# How far does a compliant wafer grinder lag its infeed, and how long must spark-out last?

## Question

I am modelling the thinning of a silicon wafer before via reveal. The wafer is bonded face down to a silicon carrier through a thick, soft adhesive, and the carrier sits on the chuck of a grinder. The wheel is fed downward at a constant speed $f$. The feed is then stopped and the wheel keeps turning with the infeed axis at rest, which is the stage called spark-out.

Suppose that the normal force is $B$ times the removal rate, and that the loop formed by wheel, frame, chuck and bonded stack has a stiffness $k$. How far does the removal lag behind the infeed axis? How does the lag disappear after the feed stops, how long must I wait to come within a given thickness tolerance, and where does the adhesive enter? I would like a derivation from stated assumptions, with a numerical example.

## Answer

Under the premises below, the grinder is a first-order system with the time constant $\tau=B/k$. A constant feed builds up an elastic lag that tends to $fB/k$. If the feed stops after this steady value is established, the thickness still to be removed falls as $(fB/k)\exp(-kt'/B)$, where $t'$ is counted from the stop. A feed of finite duration $t_f$ multiplies this by $1-\exp(-kt_f/B)$. The adhesive enters by lowering $k$, which increases both the lag and the time constant.

### 1. Conventions and premises

Time $t$ starts when the wheel first touches the unloaded wafer, and a dot denotes a time derivative. The variables are:

- $z(t)$, the travel of the infeed axis since first contact, positive toward the chuck;
- $h(t)$, the thickness of silicon removed, referred to the unloaded wafer, so that a wafer of initial thickness $H_0$ has the unloaded thickness $H_0-h$;
- $F(t)$, the normal force between wheel and wafer, positive in compression.

The **lag** is the part of the axis travel that has not been turned into removal:

$$\delta(t)=z(t)-h(t). \tag{1}$$

The premises are these.

1. **One removal coordinate.** Removal is averaged over the wafer face and over the rotations of wheel and chuck, so that one continuous function $h(t)$ describes it. The wheel does not wear, and no part changes size by thermal expansion.
2. **Linear force law.** During contact, $F=B\dot h$ with a constant $B>0$. There is no threshold force below which cutting ceases.
3. **Linear elastic loop.** Each element of the loop, the adhesive included, deflects in proportion to its load, without delay or creep, and recovers when unloaded. The stiffnesses are evaluated with the initial layer thicknesses and held constant.
4. **No inertia.** The loop is in mechanical equilibrium at each instant, so each of its elements carries the same force $F$.
5. **Column model of the stack.** Each layer carries the force as a uniform normal stress over the same contact area $A$, with zero lateral strain. Material outside this column carries no load. The adhesive is isotropic, and both silicon wafers have a cube axis normal to their faces.
6. **Prescribed infeed.** The travel $z(t)$ is continuous, piecewise smooth and nondecreasing, with $z(0)=h(0)=0$. The cycle ends with an instantaneous lift of the wheel.

Premise 5 serves to compute $k$ from the layers. The time dependence derived in sections 4 to 7 needs the other five premises and holds for any positive $k$.

### 2. The coefficient $B$

Premise 2 defines $B$ as a force divided by a speed. It can be expressed through a cutting model with three constants: the sliding speed $v$ of the wheel over the wafer, the ratio $\mu$ of tangential to normal force, and the spindle work $u$ needed to remove a unit volume of silicon.

The tangential force is $\mu F$, so the spindle delivers the power $\mu Fv$ to the contact. A wafer of face area $A_w$ loses volume at the rate $A_w\dot h$, which requires the power $uA_w\dot h$. Equating the two gives

$$\mu Fv=uA_w\dot h \quad\Longrightarrow\quad F=B\dot h,\qquad B=\frac{uA_w}{\mu v}. \tag{2}$$

The area in (2) is the whole wafer face, because $h$ is an average over that face. The area $A$ of premise 5 is the part on which the wheel presses at a given instant.

### 3. The loop stiffness $k$

**The lag equals the total elastic deflection.** Let $G$ be the height of the unloaded stack at $t=0$. At that moment the gap between the wheel face and the chuck is also $G$.

At a later time the axis has advanced by $z$, so the gap would be $G-z$ without load. The force pushes wheel and chuck apart by $F/k_m$, where $k_m$ is the stiffness of the machine, comprising wheel, spindle, frame and chuck. The actual gap is therefore $G-z+F/k_m$.

The stack has lost the thickness $h$, so its height would be $G-h$ without load. By premise 4 the same force compresses the adhesive by $F/k_a$ and the two silicon wafers together by $F/k_{\rm Si}$, where $k_a$ and $k_{\rm Si}$ are their stiffnesses. While the wheel is in contact, the loaded stack fills the loaded gap:

$$G-z+\frac{F}{k_m}=G-h-\frac{F}{k_a}-\frac{F}{k_{\rm Si}}.$$

Cancelling $G$ and collecting the terms in $F$ gives

$$\delta=z-h=\frac{F}{k},\qquad \frac1k=\frac1{k_m}+\frac1{k_a}+\frac1{k_{\rm Si}}. \tag{3}$$

The compliances add. Since each is positive, $k$ is smaller than the smallest of the three stiffnesses.

**Stiffness of a layer.** Let direction 3 be normal to the wafer and directions 1 and 2 lie in its plane, and count compressive stresses $\sigma$ and strains $e$ as positive. For a layer of thickness $d$, premise 5 gives $\sigma_{33}=F/A$ and $e_{11}=e_{22}=0$. Define the constrained modulus by $M=\sigma_{33}/e_{33}$ under these conditions. The layer then shortens by $e_{33}d=Fd/(MA)$, and its stiffness is $MA/d$.

For the adhesive, with Young's modulus $E_a$ and Poisson's ratio $-1<\nu<1/2$, symmetry gives $\sigma_{11}=\sigma_{22}$. Hooke's law for the lateral strain reads

$$E_a e_{11}=\sigma_{11}-\nu(\sigma_{11}+\sigma_{33})=0,$$

so that $\sigma_{11}=\nu\sigma_{33}/(1-\nu)$. The normal strain follows as

$$E_a e_{33}=\sigma_{33}-2\nu\sigma_{11}=\frac{1-\nu-2\nu^2}{1-\nu}\,\sigma_{33}.$$

With $1-\nu-2\nu^2=(1+\nu)(1-2\nu)$, an adhesive layer of thickness $d_a$ has

$$M_a=\frac{E_a(1-\nu)}{(1+\nu)(1-2\nu)},\qquad k_a=\frac{M_aA}{d_a}. \tag{4}$$

For a cubic crystal loaded along a cube axis, Hooke's law is $\sigma_{33}=C_{11}e_{33}+C_{12}(e_{11}+e_{22})$. The lateral strains vanish, so the constrained modulus is $C_{11}$. With a carrier of thickness $d_c$,

$$k_{\rm Si}=\frac{C_{11}A}{H_0+d_c}. \tag{5}$$

### 4. The equation of motion and its solution

There are now two expressions for the same force. The cutting law requires $F=B\dot h$, and the elastic loop supplies $F=k(z-h)$. Equating them gives

$$B\dot h=k(z-h),\qquad\text{or}\qquad \dot h=\frac{\delta}{\tau},\qquad \tau\equiv\frac Bk. \tag{6}$$

The removal rate is thus proportional to the lag: the loop has to be deflected in order to press the wheel into the silicon. The ratio $\tau$ is a time, since $B$ is a force per speed and $k$ is a force per length.

Differentiating (1) gives $\dot\delta=\dot z-\dot h$. Inserting (6),

$$\dot\delta+\frac{\delta}{\tau}=\dot z. \tag{7}$$

Multiplication by the integrating factor $e^{t/\tau}$ turns the left side into a derivative:

$$\frac{d}{dt}\left(e^{t/\tau}\delta\right)=e^{t/\tau}\,\dot z.$$

Integrate from $0$ to $t$, use $\delta(0)=0$ from premise 6, and divide by $e^{t/\tau}$:

$$\delta(t)=\int_0^t \dot z(s)\,e^{-(t-s)/\tau}\,ds. \tag{8}$$

Each step can be reversed, so (8) solves (7) and is the unique solution with this initial value. It states that each increment of travel $\dot z\,ds$ first appears as deflection and is then converted into removal with the time constant $\tau$.

Equation (3) assumed contact, and (8) confirms that assumption. Because $\dot z\ge0$, the integrand is nonnegative, so $\delta\ge0$ and $F=k\delta\ge0$ throughout the cycle. The solution never calls for a tensile force between wheel and wafer, and the removal never exceeds the axis travel. Equation (8) also shows that $\delta$, and with it the force, is continuous when the feed speed jumps.

### 5. Constant feed and the steady lag

Let $z=ft$ for $0\le t\le t_f$, with $f>0$. Then (8) becomes

$$\delta(t)=f\,e^{-t/\tau}\int_0^t e^{s/\tau}\,ds=f\tau\left(1-e^{-t/\tau}\right). \tag{9}$$

The force follows from $F=k\delta$ with $k\tau=B$, and the removal from $h=z-\delta$:

$$F(t)=Bf\left(1-e^{-t/\tau}\right),\qquad h(t)=ft-f\tau\left(1-e^{-t/\tau}\right). \tag{10}$$

Expanding the exponential for $t\ll\tau$ gives $\delta\simeq ft$ and $h\simeq ft^2/(2\tau)$ to leading order. At the start, the travel goes into deflecting the loop, and removal begins at second order in time.

As $t/\tau\to\infty$ the exponential vanishes, and the lag and the force tend to

$$\boxed{\;\delta_\infty=f\tau=\frac{fB}{k}\;}\qquad F_\infty=Bf. \tag{11}$$

The same values follow directly from the condition of a steady state. A constant lag means $\dot h=f$. That removal rate requires the force $Bf$, and the loop supplies that force when it is deflected by $Bf/k$.

In this limit $h=f(t-\tau)$, so the removal reproduces the axis travel with a time delay $\tau$. The steady force does not contain $k$: a softer loop settles at the same force and the same removal rate, but with a larger deflection. By (9), the fraction of the steady lag still missing at time $t$ is $e^{-t/\tau}$.

### 6. Spark-out

The axis stops at $t=t_f$, after the travel $Z=ft_f$. Define the time since the stop and the dimensionless feed duration by

$$t'=t-t_f,\qquad x=\frac{t_f}{\tau}=\frac{Z}{f\tau}.$$

The lag is continuous at the stop, so spark-out starts from the value given by (9):

$$\delta_0=f\tau\left(1-e^{-x}\right). \tag{12}$$

For $t'>0$ the axis is at rest and (7) reduces to $\dot\delta=-\delta/\tau$. Separating variables gives $d\delta/\delta=-dt'/\tau$, which integrates to $\ln(\delta/\delta_0)=-t'/\tau$. Hence

$$\delta(t')=\frac{fB}{k}\left(1-e^{-kt_f/B}\right)e^{-kt'/B}. \tag{13}$$

**This lag is the unremoved thickness.** If the wheel is lifted at time $t'$, the force drops to zero, the elastic parts recover and removal ceases. The wafer is left with the unloaded thickness

$$H_0-h=(H_0-Z)+\delta(t').$$

The axis travel was programmed for the thickness $H_0-Z$, so $\delta(t')$ is the excess silicon left on the wafer. When the feed has lasted long enough to reach the steady state, meaning the limit $x\to\infty$, (13) becomes

$$\boxed{\;\delta(t')=\frac{fB}{k}\,\exp\!\left(-\frac{kt'}{B}\right)\;} \tag{14}$$

For finite $x$, (13) is smaller than (14) by the factor $1-e^{-x}$, so (14) is an upper bound on the unremoved thickness.

The total removal during an unlimited spark-out is $\int_0^\infty(\delta/\tau)\,dt'=\delta_0$. Consequently, if the feed is stopped on a reading of the true wafer thickness and spark-out is then run to completion, the stop has to come when that thickness is still $\delta_0$ above the target.

**Spark-out time.** The exponential is positive at every finite time, so a finite spark-out time needs a tolerance $\varepsilon>0$ on the excess thickness. Define $t_s$ by $\delta(t_s)=\varepsilon$. If $\delta_0\le\varepsilon$, no wait is needed. Otherwise, taking the logarithm of $\delta_0e^{-t_s/\tau}=\varepsilon$ gives

$$t_s=\tau\ln\frac{\delta_0}{\varepsilon}=\tau\ln\frac{f\tau}{\varepsilon}+\tau\ln\left(1-e^{-x}\right). \tag{15}$$

The last term is negative and vanishes as $x\to\infty$. After a steady feed, therefore,

$$\boxed{\;t_s=\frac Bk\,\ln\frac{fB}{k\varepsilon}\;} \tag{16}$$

and this wait is also sufficient after a shorter feed at the same speed. Halving the tolerance adds $\tau\ln2$ to the wait. Halving the steady feed speed subtracts $\tau\ln 2$, provided the lag still exceeds the tolerance.

**Reading the constants from the force.** Since $F=k\delta$, the force decays with the same exponential as the lag. Two readings $F_1$ and $F_2$ at times $t'_1<t'_2$ during spark-out, together with the steady force, determine all the constants:

$$\tau=\frac{t'_2-t'_1}{\ln(F_1/F_2)},\qquad B=\frac{F_\infty}{f},\qquad k=\frac B\tau.$$

The tolerance is met when the force has fallen to $k\varepsilon$.

### 7. Energy balance

A linear spring deflected by $\delta$ stores the energy $U=k\delta^2/2$. Multiply $\dot z=\dot\delta+\dot h$ by the force, writing $F=k\delta$ in the first term on the right and $F=B\dot h$ in the second:

$$F\dot z=\frac{dU}{dt}+B\dot h^2. \tag{17}$$

The power of the infeed drive thus divides into stored elastic energy and work done by the normal force on the receding surface. The spindle power of section 2 is a separate supply, acting through the tangential force.

During spark-out $\dot z=0$, so the stored energy has to account for all the remaining work of the normal force. Inserting $\dot h=(\delta_0/\tau)e^{-t'/\tau}$,

$$\int_0^\infty B\dot h^2\,dt'=\frac{B\delta_0^2}{\tau^2}\cdot\frac{\tau}{2}=\frac12k\delta_0^2.$$

This equals the energy stored at the moment of the stop, as (17) requires. The relaxing loop is what keeps the wheel pressed on the wafer while the axis stands still.

### 8. Feed speed and total time

A faster feed shortens the feed stage but leaves a larger lag. To find the net effect, hold $Z$, $\tau$ and $\varepsilon$ fixed and take $\delta_0>\varepsilon$. With $f\tau=Z/x$, equation (12) becomes

$$\delta_0=Z\,\frac{1-e^{-x}}{x}=Z\int_0^1e^{-xw}\,dw.$$

The total time is $T=t_f+t_s$. Writing $t_f=\tau\ln e^x$ and combining this logarithm with the one in (15),

$$T=\tau\ln\left(\frac Z\varepsilon\,\frac{e^x-1}{x}\right),\qquad \frac{e^x-1}{x}=\int_0^1e^{xw}\,dw. \tag{18}$$

The integral in (18) increases with $x$ and tends to 1 as $x\to0$. Raising $f$ lowers $x$, so it shortens the total time: the saving in the feed stage outweighs the longer spark-out. The total time nevertheless stays above the bound

$$T_{\min}=\tau\ln\frac Z\varepsilon, \tag{19}$$

which is approached as $f\to\infty$. The integral for $\delta_0$ grows as $x$ falls, so the peak force $k\delta_0$ rises with the feed speed and tends to $kZ$ in the same limit.

### 9. What the adhesive changes

Substituting (3) and (4) into $\tau=B/k$ separates the adhesive from the rest of the loop:

$$\tau=\tau_0+\frac{Bd_a}{M_aA},\qquad \tau_0=B\left(\frac1{k_m}+\frac1{k_{\rm Si}}\right). \tag{20}$$

The time constant and the steady lag $f\tau$ both increase linearly with the adhesive thickness.

To find the effect on a cycle with fixed $f$, $t_f$ and $t'$, take the logarithm of (13):

$$\ln\delta=\ln(f\tau)+\ln\left(1-e^{-x}\right)-\frac{t'}{\tau}.$$

Differentiate with respect to $\ln\tau$, using $\partial x/\partial\ln\tau=-x$:

$$\frac{\partial\ln\delta}{\partial\ln\tau}=1-\frac{x}{e^x-1}+\frac{t'}{\tau}. \tag{21}$$

Because $e^x-1>x$ for $x>0$, the right side is positive for every $t'\ge0$. A softer loop therefore leaves more silicon at each moment of spark-out. In particular $\delta_0$ increases with $\tau$, and so does the ratio $t_s/\tau=\ln(\delta_0/\varepsilon)$. The spark-out time grows faster than in proportion to $\tau$, since the decay is both slower and starts from a larger lag.

From (20), $\partial\ln\tau/\partial\ln d_a=k/k_a$, which is the adhesive's share of the loop compliance. The chain rule then gives the sensitivity of the unremoved thickness to the adhesive thickness:

$$S\equiv\frac{\partial\ln\delta}{\partial\ln d_a}=\frac{k}{k_a}\left(1-\frac{x}{e^x-1}+\frac{t'}{\tau}\right). \tag{22}$$

### 10. Numerical illustration

A silicon wafer of diameter 300 mm and initial thickness 100 µm is bonded to a silicon carrier 775 µm thick through 100 µm of adhesive. The axis travels $Z=$ 20 µm at $f=$ 0.5 µm/s, and the tolerance is $\varepsilon=$ 0.1 µm. For silicon I use the compiled value $C_{11}=$ 165.64 GPa (listed by Oses 2018).

The following are assumed parameters of a model grinder and a model adhesive, so the results belong to this model:

- machine stiffness $k_m=$ 200 N/µm and contact area $A=$ 500 mm²;
- adhesive modulus $E_a=$ 10 MPa and Poisson's ratio $\nu=$ 0.4;
- sliding speed $v=$ 40 m/s, force ratio $\mu=$ 0.3 and spindle work per volume $u=$ 50 J/mm³.

**Force coefficient.** The wafer face has the area $A_w=$ 707 cm². Equation (2) gives $B=$ 295 N s/µm, and the steady force is $Bf=$ 147 N.

**Stiffness.** Equation (4) gives $M_a=$ 21.4 MPa and $k_a=$ 107 N/µm. The compliances in (3) are:

| Element | Compliance (nm/N) | Share (%) |
|---|---|---|
| Machine | 5 | 34.9 |
| Adhesive | 9.33 | 65.1 |
| Wafer and carrier | 0.0106 | 0.0737 |

The adhesive supplies more than half of the loop compliance. Removing the full thickness $Z$ of silicon would lower that compliance by the fraction $kZ/(C_{11}A)=$ 1.7 × 10⁻⁵, which is the change that premise 3 sets aside.

**Lag and spark-out.** The feed lasts $t_f=$ 40 s, so $x=$ 9.47. The lag at the stop falls short of its steady value by the fraction $e^{-x}=$ 7.7 × 10⁻⁵, and (13) is smaller than (14) by the same fraction. The table compares the bonded stack with the same stack at $d_a=0$, using (3), (6), (11), (15) and (18).

| Quantity | With adhesive | At $d_a=0$ |
|---|---|---|
| Loop stiffness $k$ (N/µm) | 69.7 | 200 |
| Time constant $\tau$ (s) | 4.22 | 1.48 |
| Steady lag $fB/k$ (µm) | 2.11 | 0.738 |
| Spark-out time $t_s$ (s) | 12.9 | 2.95 |
| Total time $T$ (s) | 52.9 | 42.9 |

The adhesive multiplies the time constant and the steady lag by 2.86, and the spark-out time by the larger factor 4.37, in agreement with section 9. By (19), no feed speed brings the total time for the bonded stack below 22.4 s.

With the adhesive in place, spark-out proceeds according to (13):

| Moment | $t'$ (s) | Unremoved thickness (µm) | Force (N) |
|---|---|---|---|
| Feed stops | 0 | 2.11 | 147 |
| $\tau$ | 4.22 | 0.777 | 54.2 |
| $2\tau$ | 8.45 | 0.286 | 19.9 |
| $t_s$ | 12.9 | 0.100 | 6.97 |

At $t'=t_s$, equation (22) gives $S=$ 2.63. To first order, each additional percent of adhesive thickness thus raises the thickness left after that wait by 2.63 percent.

If the wait of 2.95 s that suffices at $d_a=0$ were applied to the bonded stack, it would leave 1.05 µm of excess silicon, which is 10.5 times the tolerance. The bonded stack in this model lags the infeed by 2.11 µm when the feed stops, and needs **12.9 s of spark-out** to come within 0.1 µm of the programmed thickness.

The lag rises toward the plateau $fB/k$ during the feed and decays with the same time constant once the axis stops, as the curves of (9) and (13) show for $f=$ 0.5 µm/s and $t_f=$ 40 s. With 100 µm of adhesive the plateau lies at 2.11 µm, against 0.738 µm at $d_a=0$. The decay with adhesive both starts higher and is slower, so it reaches the tolerance 12.9 s after the stop instead of 2.95 s.

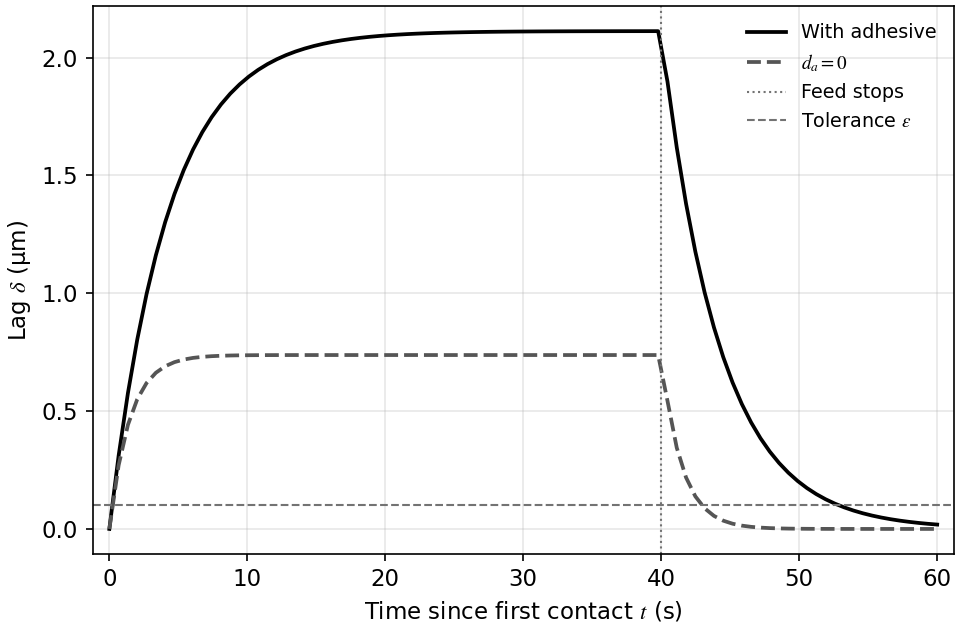

